# Pairwise forces in the AGS equations: the three-body-force correction for K + KRb

The Alt–Grassberger–Sandhas (AGS) equations build three-body transition operators from two-body $t$-matrices. They assume that the potential is a sum of three pair terms. This page carries a three-body potential $W$ through the derivation to find the step that needs $W=0$, and derives the change of the amplitude to first order in $W$. It then evaluates that change for a model of a $^{40}$K atom colliding with a $^{40}$K$^{87}$Rb Feshbach molecule at zero collision energy.

## Conventions

We work in the centre-of-mass frame with the Hamiltonian

$$H=H_0+V_1+V_2+V_3+W .$$

Here $H_0$ is the kinetic energy, and $V_\alpha$ acts within the pair that does not contain particle $\alpha$. All potentials are Hermitian and of short range, and $W$ vanishes when any one particle is far from the other two.

In channel $\alpha=1,2,3$, particle $\alpha$ is free and the other two are bound. The label $0$ denotes breakup, with $V_0=0$. The channel states obey $(H_0+V_\alpha)|\phi_\alpha\rangle=E|\phi_\alpha\rangle$ and do not depend on $W$. The initial channel $\alpha$ is 1, 2 or 3; the final channel $\beta$ may also be 0. We abbreviate $\bar\delta_{\beta\alpha}=1-\delta_{\beta\alpha}$ and $\bar V_\beta=V_1+V_2+V_3-V_\beta$.

At $z=E+i0$ the resolvents are

$$G_\beta=(z-H_0-V_\beta)^{-1},\qquad \mathcal G=(z-H)^{-1},\qquad G=(z-H+W)^{-1}.$$

Thus $\mathcal G$ contains $W$, and $G$ belongs to the pairwise problem. In the same way $\mathcal U$ denotes a transition operator with $W$, and $U$ one without. The pair $t$-matrix $t_\gamma=V_\gamma+V_\gamma G_\gamma V_\gamma$ satisfies $V_\gamma G_\gamma=t_\gamma G_0$.

## Where the assumption enters

The transition operators are defined by

$$\mathcal G=\delta_{\beta\alpha}G_\alpha+G_\beta\,\mathcal U_{\beta\alpha}\,G_\alpha . \tag{1}$$

Multiply by $G_\beta^{-1}$ on the left and $G_\alpha^{-1}$ on the right, and use $G_\beta^{-1}=\mathcal G^{-1}+\bar V_\beta+W$. This gives

$$\mathcal U_{\beta\alpha}=\bar\delta_{\beta\alpha}G_\alpha^{-1}+(\bar V_\beta+W)\,\mathcal G\,G_\alpha^{-1}. \tag{2}$$

Equation (1) also says that $\mathcal G G_\alpha^{-1}=\delta_{\gamma\alpha}+G_\gamma\mathcal U_{\gamma\alpha}$ for any channel $\gamma$. For each pair potential $V_\gamma$ in $\bar V_\beta$ we choose the matching channel, which turns the potential into a $t$-matrix:

$$V_\gamma\,\mathcal G\,G_\alpha^{-1}=\delta_{\gamma\alpha}V_\alpha+t_\gamma G_0\,\mathcal U_{\gamma\alpha}. \tag{3}$$

The potential $W$ belongs to no pair, so it has no matching channel. For it we take $\gamma=0$, that is, $\mathcal G G_\alpha^{-1}=G_0\mathcal U_{0\alpha}$. With $G_\alpha^{-1}+V_\alpha=G_0^{-1}$, Eq. (2) becomes

$$\mathcal U_{\beta\alpha}=\bar\delta_{\beta\alpha}G_0^{-1}+\sum_{\gamma=1}^{3}\bar\delta_{\beta\gamma}\,t_\gamma G_0\,\mathcal U_{\gamma\alpha}+W G_0\,\mathcal U_{0\alpha}. \tag{4}$$

**The assumption of pairwise forces removes the last term of Eq. (4).** What remains are the AGS equations,

$$U_{\beta\alpha}=\bar\delta_{\beta\alpha}G_0^{-1}+\sum_{\gamma=1}^{3}\bar\delta_{\beta\gamma}\,t_\gamma G_0U_{\gamma\alpha},\qquad U_{0\alpha}=G_0^{-1}+\sum_{\gamma=1}^{3}t_\gamma G_0U_{\gamma\alpha}. \tag{5}$$

The three equations with $\beta=1,2,3$ close among themselves, and the breakup operator follows from their solution. With $W\neq0$ the breakup operator feeds back into all three. Since Eq. (4) is an operator identity, this coupling is present below the breakup threshold too.

To connect $U$ with amplitudes, define the scattering states of the pairwise problem,

$$|\Psi_\alpha^+\rangle=(1+G\bar V_\alpha)|\phi_\alpha\rangle,\qquad \langle\Psi_\beta^-|=\langle\phi_\beta|(1+\bar V_\beta G).$$

With $GG_\alpha^{-1}=1+G\bar V_\alpha$, Eq. (2) at $W=0$ reads $U_{\beta\alpha}=\bar\delta_{\beta\alpha}G_\alpha^{-1}+\bar V_\beta+\bar V_\beta G\bar V_\alpha$. Its first two terms equal $\bar\delta_{\beta\alpha}G_\beta^{-1}+\bar V_\alpha$. On shell each inverse channel resolvent annihilates its own channel state, so we obtain the post and prior forms:

$$\langle\phi_\beta|U_{\beta\alpha}|\phi_\alpha\rangle=\langle\phi_\beta|\bar V_\beta|\Psi_\alpha^+\rangle=\langle\Psi_\beta^-|\bar V_\alpha|\phi_\alpha\rangle .$$

For $\beta\ne\alpha$ the Born term of Eq. (5) is the exchange matrix element $\langle\phi_\beta|G_0^{-1}|\phi_\alpha\rangle=\langle\phi_\beta|V_\alpha|\phi_\alpha\rangle$.

## The first correction

The resolvent identity $\mathcal G=G+GW\mathcal G$ is solved by

$$\mathcal G=G+G\,T_W\,G,\qquad T_W=W+WG\,T_W .$$

Write Eq. (1) with and without $W$ and subtract. The channel resolvents are the same in both cases, so

$$\mathcal U_{\beta\alpha}-U_{\beta\alpha}=G_\beta^{-1}G\,T_W\,G\,G_\alpha^{-1}=(1+\bar V_\beta G)\,T_W\,(1+G\bar V_\alpha).$$

On shell the two brackets produce the scattering states:

$$\langle\phi_\beta|\,\mathcal U_{\beta\alpha}-U_{\beta\alpha}|\phi_\alpha\rangle=\langle\Psi_\beta^-|T_W|\Psi_\alpha^+\rangle=\langle\Psi_\beta^-|W|\Psi_\alpha^+\rangle+O(W^2). \tag{6}$$

The first correction is the matrix element of $W$ between scattering states that contain the pair forces to all orders. Its size is therefore set by the pairwise wave function in the region where all three particles are close together.

## A model of K + KRb

### Pair forces and units

Particles 1 and 2 are identical fermionic $^{40}$K atoms in the same internal state, with mass $m$ = 39.964 amu. Particle 3 is $^{87}$Rb, with mass $M$ = 86.909 amu. We model the K–Rb force as a single-channel, zero-range $s$-wave interaction with scattering length $a>0$. Its one bound state represents the Feshbach molecule. We set $V_3=0$, because a zero-range $s$-wave force does not act on a state antisymmetric in the two K atoms.

Define

$$\mu=\frac{mM}{m+M},\qquad \eta=\frac{m}{m+M},\qquad c^2=1-\eta^2 .$$

Here $\eta$ = 0.315, and the atom–molecule reduced mass is $\mu/c^2$. In the formulas below, lengths are in units of $a$ and energies in units of the binding energy $E_b=\hbar^2/2\mu a^2$. Plane waves are $e^{i\mathbf k\cdot\mathbf x}$, with the measure $d^3k/(2\pi)^3$.

Let $\mathbf k_1,\mathbf k_2$ be the momenta of the K atoms and $\mathbf x_1,\mathbf x_2$ their positions relative to Rb. Then

$$H_0=k_1^2+k_2^2+2\eta\,\mathbf k_1\!\cdot\mathbf k_2=p^2+c^2k_1^2,\qquad \mathbf p=\mathbf k_2+\eta\,\mathbf k_1 .$$

Zero collision energy means $E=-1$, so $G_0=-1/D$ with $D(\mathbf k_1,\mathbf k_2)=1+H_0$.

The normalised molecular state is $\sqrt{8\pi}/(1+p^2)$. Hence $G_0^{-1}|\phi_\alpha\rangle$ is constant in the relative momentum of the pair, with the value $g=-\sqrt{8\pi}$. The zero-range $t$-matrix at pair energy $-\kappa^2$ is $4\pi/(1-\kappa)$. When the spectator has momentum $q$, this is

$$t=|g\rangle\,\tau(q)\,\langle g|,\qquad \tau(q)=-\frac{1+\kappa(q)}{2c^2q^2},\qquad \kappa(q)=\sqrt{1+c^2q^2}.$$

### The pairwise amplitude

Let $X_{\beta\alpha}(q)=\langle g,\mathbf q|G_0U_{\beta\alpha}|\phi_\alpha\rangle$, where $\mathbf q$ is the spectator momentum in channel $\beta$. At $q=0$ this is the on-shell amplitude. The exchange term is $Z(\mathbf q,\mathbf q')=-8\pi/D(\mathbf q,\mathbf q')$, and Eq. (5) gives

$$X_{11}=Z\tau X_{21},\qquad X_{21}=Z+Z\tau X_{11},$$

with an integral over the intermediate momentum in each product. For identical fermions the amplitude is $X=X_{11}-X_{21}$, which obeys $X=-Z-Z\tau X$.

Put $X=4\pi c^2A$. With the reduced mass $\mu/c^2$, the atom–molecule scattering length is then $a_{\rm ad}=a\,A(0)$. Averaging $1/D$ over angles leaves

$$A(q)+(\mathcal LA)(q)=\frac{2}{c^2(1+q^2)}, \tag{7}$$

where

$$(\mathcal Lf)(q)=\frac{2}{\pi c^2}\int_0^\infty\! dq'\,\frac{1+\kappa(q')}{2\eta qq'}\,\operatorname{artanh}\!\left(\frac{2\eta qq'}{1+q^2+q'^2}\right)f(q').$$

We solve Eq. (7) by substituting $q=\sinh u$ and using the midpoint rule in $u$, with step 1/4 and 56 points. The result is $a_{\rm ad}/a$ = 1.063. The Born term alone gives $2/c^2$ = 2.220.

### The pairwise wave function

Since $E$ lies below the spectrum of $H_0$, the scattering state obeys $\Psi_\alpha^+=G_0\sum_\gamma V_\gamma\Psi_\alpha^+$. Equation (3) at $W=0$ supplies each term $V_\gamma\Psi_\alpha^+$. The antisymmetric combination $\Psi=(\Psi_1^+-\Psi_2^+)/\sqrt2$ is then

$$\Psi(\mathbf k_1,\mathbf k_2)=\sqrt{4\pi}\;\frac{S(\mathbf k_1)-S(\mathbf k_2)}{D},\qquad S(\mathbf q)=(2\pi)^3\delta(\mathbf q)-\frac{2\pi(1+\kappa)A(q)}{q^2}. \tag{8}$$

The delta function is the incident wave, and the second term is $\tau X$. At threshold this state is real, and the incoming and outgoing states coincide. For a $W$ that is symmetric in the two K atoms, Eq. (6) gives the first-order change $\delta X(0)=\langle\Psi|W|\Psi\rangle$.

### The three-body force

We take a force of rank one,

$$W=\lambda\,|\chi\rangle\langle\chi|,\qquad \chi=N\,(k_1^2-k_2^2)\,e^{-r^2H_0/2},\qquad r=\frac Ra,\qquad \lambda=\frac{w}{r^2}. \tag{9}$$

In ordinary units its strength is $w\hbar^2/2\mu R^2$, independent of $a$. The range $R$ and the dimensionless strength $w$ are assumed parameters of the model; we use $R$ = 2.5 nm and $w$ = 0.5. The shifts computed below are therefore properties of this model.

The state $\chi$ has zero total angular momentum and is antisymmetric in the K atoms, as $\Psi$ is. Its Fourier transform is proportional to $(x_1^2-x_2^2)\,e^{-\rho^2/2r^2}$, with the hyperradius $\rho$ defined by

$$c^2\rho^2=x_1^2+x_2^2-2\eta\,\mathbf x_1\!\cdot\mathbf x_2 .$$

So $W$ vanishes when any atom moves away. The Gaussian integral for $\langle\chi|\chi\rangle=1$ gives $N^2=64\pi^3c^5r^{10}/3$.

## The shift of the scattering length

### First order

The overlap of $\chi$ with Eq. (8) involves the function

$$h(q)=\int\!\frac{d^3k_2}{(2\pi)^3}\,\frac{\chi(\mathbf q,\mathbf k_2)}{D}=\frac{N}{2\pi^2}\int_0^\infty\! dp\;p^2\,\frac{c^2q^2-p^2}{p^2+\kappa^2}\,e^{-r^2(p^2+c^2q^2)/2}.$$

The second form follows by shifting to $\mathbf p=\mathbf k_2+\eta\mathbf q$ and averaging over its direction. Writing $c^2q^2-p^2=(2\kappa^2-1)-(p^2+\kappa^2)$ reduces it to Gaussian integrals and a complementary error function:

$$h=\frac{N}{2\pi^2}\left[\sqrt{\frac\pi2}\,\frac{2\kappa^2-1-r^{-2}}{r}\,e^{-r^2c^2q^2/2}-\frac{\pi\kappa}{2}(2\kappa^2-1)\,e^{r^2/2}\operatorname{erfc}\frac{\kappa r}{\sqrt2}\right].$$

Because $\chi$ is antisymmetric, the two terms of Eq. (8) contribute equally, and

$$\langle\chi|\Psi\rangle=4\sqrt\pi\,B,\qquad B=h(0)-\frac1\pi\int_0^\infty\! dq\,(1+\kappa)\,A(q)\,h(q). \tag{10}$$

Dividing $\delta X(0)=16\pi\lambda B^2$ by $4\pi c^2$ gives the first correction to the scattering length:

$$\boxed{\;\frac{\delta a^{(1)}}{a}=wF,\qquad F=\frac{4B^2}{c^2r^2}\;} \tag{11}$$

The shift has the sign of $w$, so a repulsive three-body force increases $a_{\rm ad}$.

### Higher orders

For a force of rank one the equation for $T_W$ is algebraic. Its solution is $T_W=W/(1-\lambda\Gamma)$ with $\Gamma=\langle\chi|G|\chi\rangle$. The shift to all orders in $W$ is thus

$$\frac{\delta a}{a}=\frac{wF}{1+w\xi},\qquad \xi=-\frac{\Gamma}{r^2}. \tag{12}$$

To find $\Gamma$, write $G\chi=G_0\chi+G_0\sum_\gamma V_\gamma G\chi$. The pair terms obey $V_1G\chi=t_1G_0(\chi+V_2G\chi)$ and the same relation with 1 and 2 interchanged. Antisymmetry then gives

$$G\chi=-\frac{\chi}{D}+\frac{8\pi}{D}\left[\tau(k_1)Y(k_1)-\tau(k_2)Y(k_2)\right],\qquad Y+\mathcal LY=h .$$

The equation for $Y$ has the kernel of Eq. (7) and a new driving term. In the state $\chi$, the variable $v=r^2H_0$ has the distribution $v^4e^{-v}/4!$, since $|\chi|^2$ is a quartic polynomial times a Gaussian in six dimensions. Projecting $G\chi$ on $\chi$ therefore gives

$$\xi=\frac1{4!}\int_0^\infty\!\frac{v^4e^{-v}}{r^2+v}\,dv+\frac{4}{\pi c^2r^2}\int_0^\infty\! dq\,(1+\kappa)\,h(q)\,Y(q). \tag{13}$$

The expansion in $W$ is a geometric series that converges for $|w\xi|<1$. The first-order shift equals the full shift multiplied by $1+w\xi$.

### Dependence on the range

For $r\ll1$ the overlap probes $\Psi$ at $\rho\ll1$. To leading order in $\rho$, the energy and the inverse scattering length drop out. Then $\Psi$ solves the six-dimensional Laplace equation away from the points where a pair coincides. With hyperangles defined by $\sin\theta_i=x_i/\rho$, the antisymmetric solutions built from $s$-wave pairs are

$$\Psi\propto\rho^{\,s-2}\left[f(\theta_2)-f(\theta_1)\right],\qquad f(\theta)=\frac{\sin[s(\pi/2-\theta)]}{\sin2\theta}.$$

As $x_2\to0$, the other hyperangle tends to $\theta_1=\pi/2-\zeta$, where $\sin\zeta=\eta$. The bracket becomes

$$\frac{\sin(\pi s/2)}{2\theta_2}-\frac s2\cos\frac{\pi s}{2}-\frac{\sin s\zeta}{\sin2\zeta}+O(\theta_2).$$

The zero-range boundary condition requires the constant term to vanish when the inverse scattering length is dropped:

$$s\cos\frac{\pi s}{2}+\frac{2\sin s\zeta}{\sin2\zeta}=0. \tag{14}$$

The root $s=2$ makes $f$ constant and $\Psi$ zero, so it is discarded. The smallest remaining positive root for our masses is $s$ = 2.058.

A normalised state of size $r$ in six dimensions has amplitude proportional to $r^{-3}$ and fills a volume proportional to $r^6$. Hence $\langle\chi|\Psi\rangle\propto r^{-3}\,r^6\,r^{s-2}=r^{s+1}$. With $\lambda=w/r^2$,

$$\frac{\delta a^{(1)}}{a}\propto w\left(\frac Ra\right)^{2s}\qquad(R\ll a). \tag{15}$$

The exponent is $2s$ = 4.116. Evaluating Eq. (11) at $r$ = 0.0005 and $r$ = 0.001 gives a logarithmic slope of 4.113.

### A check in closed form

For infinitely heavy Rb, $\eta=0$, the two K atoms move independently. The state $\Psi$ is the Slater determinant of the bound state $e^{-x}/(\sqrt{2\pi}\,x)$ and the zero-energy wave $1-1/x$. Correspondingly, Eq. (7) is solved by $(1+\kappa)A=2/(1+q^2)$, which gives $a_{\rm ad}=a$.

At short distances the determinant tends to $(x_1^2-x_2^2)/(4\sqrt\pi\,x_1x_2)$. Its overlap with the normalised function $(x_1^2-x_2^2)\,e^{-\rho^2/2r^2}/(\sqrt{3\pi^3}\,r^5)$ is $32r^3/\sqrt3$. Squaring and multiplying by $\lambda/4\pi$ gives

$$\frac{\delta a^{(1)}}{a}\to\frac{256}{3\pi}\,w\,r^4\qquad(\eta=0,\ r\to0).$$

The momentum-space formula, Eq. (11), has the same limit.

## How large the correction is

The table evaluates Eqs. (11)–(13) for the K and Rb masses, at the assumed $R$ = 2.5 nm and $w$ = 0.5, for four chosen values of the K–Rb scattering length.

| $a$ (nm) | $R/a$ | $a_{\rm ad}$ (nm) | $\delta a^{(1)}$ (nm) | $\delta a^{(1)}/a_{\rm ad}$ | $\xi$ | $\delta a$, all orders (nm) |
|---|---|---|---|---|---|---|
| 25 | 0.100 | 26.6 | 0.0150 | 5.65 × 10⁻⁴ | 0.582 | 0.0116 |
| 50 | 0.0500 | 53.2 | 0.00203 | 3.81 × 10⁻⁵ | 0.557 | 0.00158 |
| 100 | 0.0250 | 106 | 2.53 × 10⁻⁴ | 2.38 × 10⁻⁶ | 0.545 | 1.99 × 10⁻⁴ |
| 200 | 0.0125 | 213 | 3.03 × 10⁻⁵ | 1.43 × 10⁻⁷ | 0.539 | 2.39 × 10⁻⁵ |

In every row $0<w\xi<1$, so the series in $W$ converges and the higher orders reduce the shift. The correction falls as $a$ grows, that is, as the molecule becomes more weakly bound.

Take $a$ = 50 nm as the reference case. Divided by Planck's constant, the binding energy is 73.8 kHz and the strength of the three-body force is 14.8 MHz. Although this strength exceeds the binding energy, the first-order shift is less than one part in a thousand of $a_{\rm ad}$. The threshold cross section $4\pi a_{\rm ad}^2$ changes at first order by the fraction $2\delta a^{(1)}/a_{\rm ad}$ = 7.62 × 10⁻⁵.

Three further results follow for the reference case.

**The distortion by the pair forces matters.** Replacing the scattering states in Eq. (6) by the channel states amounts to keeping just $h(0)$ in Eq. (10). That overestimates the shift by a factor of 280, because the scattered wave cancels most of the incident wave's contribution to the overlap.

**Repulsion has a bounded effect.** For $w>0$, Eq. (12) increases with $w$ and tends to $F/\xi$. No repulsive force of the form (9) with this range changes $a_{\rm ad}$ by more than the fraction 1.37 × 10⁻⁴.

**Attraction can be resonant.** Equation (12) diverges at $w=-1/\xi$ = −1.80, where $T_W$ has a pole at the atom–molecule threshold. The condition $|\delta a|>\epsilon\,a_{\rm ad}$ is equivalent to

$$\left|\frac1w+\xi\right|<\frac{F}{\epsilon\,A(0)} .$$

For $\epsilon$ = 0.01 it is met when $w$ lies between −1.82 and −1.77. For every strength outside this interval, the pairwise AGS equations give the model's scattering length to within that fraction.

The first-order shift of Eq. (11) and the full shift of Eq. (12) agree for $|w|\xi\ll1$ and separate as $|w|\xi$ approaches 1, where the attractive force has its pole; for large $|w|$ the full shift tends to $aF/\xi$ with either sign of $w$. The figure shows their magnitudes in units of this limit against $|w|\xi$, so the curves hold for any fixed $R/a$. In the reference case, $a$ = 50 nm and $R$ = 2.5 nm, the scales are $\xi$ = 0.557 and $aF/\xi$ = 0.00727 nm, and the assumed strength lies at $w\xi$ = 0.278.

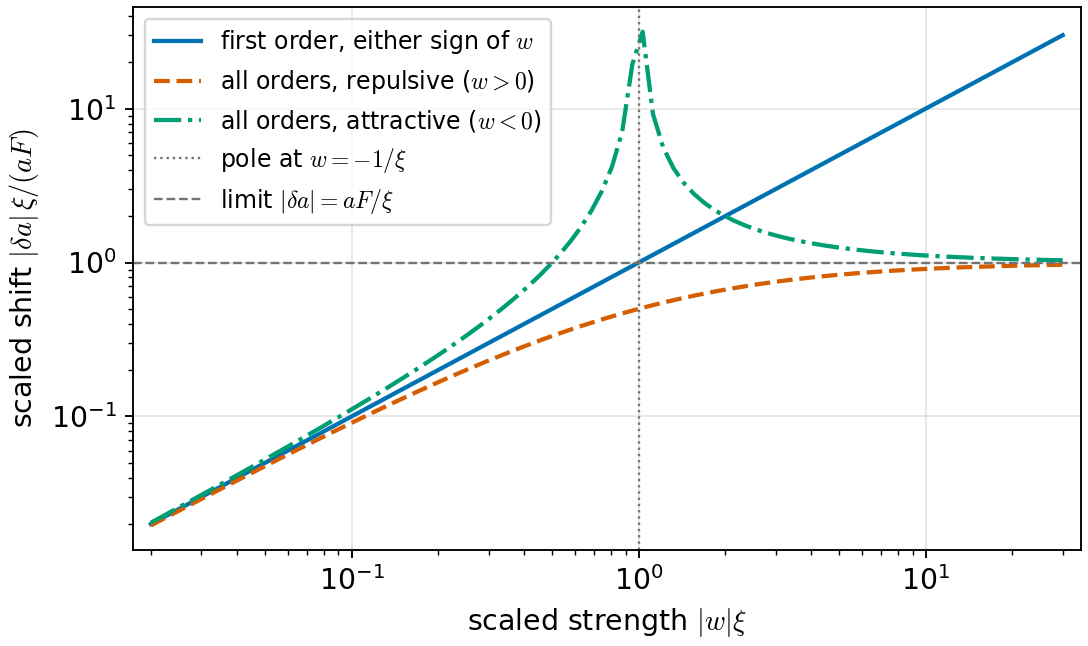

## Range of validity

Equations (4) and (6) rest on nonrelativistic three-particle dynamics with short-range Hermitian potentials, and on a $W$ that leaves the channel states unchanged. Keeping the first order of Eq. (6) requires that the iteration of $T_W=W+WG\,T_W$ be dominated by its first term, which in the model means $|w\xi|\ll1$.

The numbers rest on further premises: zero collision energy, two identical fermionic K atoms, a single-channel zero-range K–Rb interaction with one bound state, no K–K interaction, and the rank-one force of Eq. (9) with its assumed range and strength. The power law (15) requires $R\ll a$ in addition.